Office hours: how much additive reaches the top of a resist film?

LECTURER: We'll mark your attempt WRONG before you read it out. First, the model. A fluorinated additive sits in an immersion resist of thickness h = 90 nm. Additive and resin molecules fill sites of equal size, so site fractions are volume fractions. The nominal loading is φ0 = 0.005. The top layer has an assumed thickness a = 1 nm and additive fraction s, the coverage. The rest of the film has a uniform fraction b.

STUDENT: And E is the energy released when an additive molecule from the interior trades places with a resin molecule in the top layer. We assumed E = 0.25 eV, independent of composition, with ideal mixing in each region, at T = 380 K.

LECTURER: Good. Now the attempt.

WRONG ATTEMPT

STUDENT: At equilibrium one more trade leaves the free energy unchanged:

−E + kT ln[s/(1−s)] − kT ln[b/(1−b)] = 0

Here k is Boltzmann's constant. With w = exp(E/kT), this gives

s/(1−s) = w b/(1−b)

The interior is at the nominal loading, so b = φ0. Then

s = wφ0/[1 + (w−1)φ0]

With w = 2070, the coverage is s = 0.912.

END OF WRONG ATTEMPT

STUDENT: I don't see what's wrong. The equilibrium condition is sound.

LECTURER: It is. Now count the additive. Express it as the thickness it would have as a pure layer. How much does the whole film contain?

STUDENT: hφ0, which is 0.450 nm.

LECTURER: And how much does your top layer alone hold?

STUDENT: a s, so 0.912 nm. That's more than the film contains.

LECTURER: That is the symptom. Add your interior, (h−a)φ0, and your film holds 1.36 nm of additive. You have created a(s−φ0) = 0.907 nm of it.

STUDENT: But the top layer is a tiny slice of the film. How can it drain the rest?

LECTURER: Compare the additive it takes up with the additive in stock. The thickness to set against a is hφ0, not h. The faulty line is "b = φ0". The loading fixes the total amount, and b has to follow from it:

hφ0 = a s + (h−a)b

STUDENT: Fine, then I'll cap my answer. Since b cannot be negative, s ≤ hφ0/a, and s ≤ 1 as well. So s = 0.450.

LECTURER: At that value b = 0. What does your equilibrium condition say then?

STUDENT: The right side is zero and the left side isn't. So the cap is a bound, not the solution.

LECTURER: Right. Solve both equations together. Write q = a/h.

STUDENT: The balance gives

b = (φ0 − q s)/(1−q)
1−b = (1 − q − φ0 + q s)/(1−q)

I put these into s(1−b) = w(1−s)b and multiply by 1−q:

s(1 − q − φ0 + q s) = w(1−s)(φ0 − q s)

Collecting powers of s:

f(s) = q(w−1)s² − [1 + (w−1)(φ0+q)]s + wφ0 = 0

That has two roots. Why should I trust either?

LECTURER: Check signs. Take E > 0, so w > 1, with 0 < φ0 < 1 and 0 < q < 1. Then

f(0) = wφ0 > 0
f(1) = φ0 − 1 < 0
f(φ0/q) = φ0(1 − 1/q) < 0

STUDENT: The parabola opens upwards, so it is negative only between its roots. Both 1 and φ0/q lie there. The smaller root is therefore positive and below both, and the larger one exceeds 1.

LECTURER: So the physical root takes the minus sign. With B = 1 + (w−1)(φ0+q),

s = {B − √[B² − 4q(w−1)wφ0]} / [2q(w−1)]

and it obeys s < min(1, hφ0/a).

STUDENT: For our film that gives s = 0.419, and the balance gives b = 3.49 × 10⁻⁴, against a nominal 0.005.

LECTURER: And the size of your error?

STUDENT: I had 0.912 instead of 0.419. The coverage was too high by 0.493, or by a factor of 2.18.

LECTURER: Those numbers belong to the model with our assumed a and E.

STUDENT: Still, my formula must be good for something.

LECTURER: Rearrange the balance:

φ0 − b = a(s − φ0)/(h − a)

Since s stays below 1, the right side goes to zero as h grows at fixed a and φ0. Your formula is the thick-film limit.

STUDENT: How thick would our film have to be for the true coverage to reach 0.95 times my value?

LECTURER: Fix s at that value. Equilibrium gives b = s/[s + w(1−s)], and the balance then gives

h = a(s − b)/(φ0 − b)

STUDENT: That comes to 462 nm. At 90 nm, I have to let the interior run down.

The plot below shows the coverage s against the film thickness h, with φ0 = 0.005, a = 1 nm, E = 0.25 eV and T = 380 K held fixed. The true coverage stays below the bound min(1, hφ0/a) and approaches the value from my wrong attempt as the film gets thicker. The vertical lines mark our film at 90 nm and the thickness of 462 nm at which the true coverage reaches 0.95 times that value.

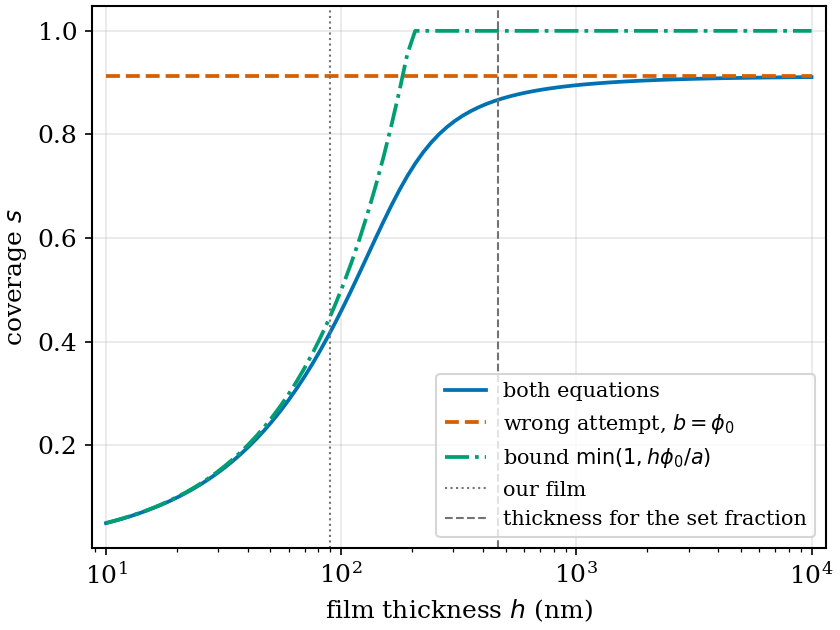

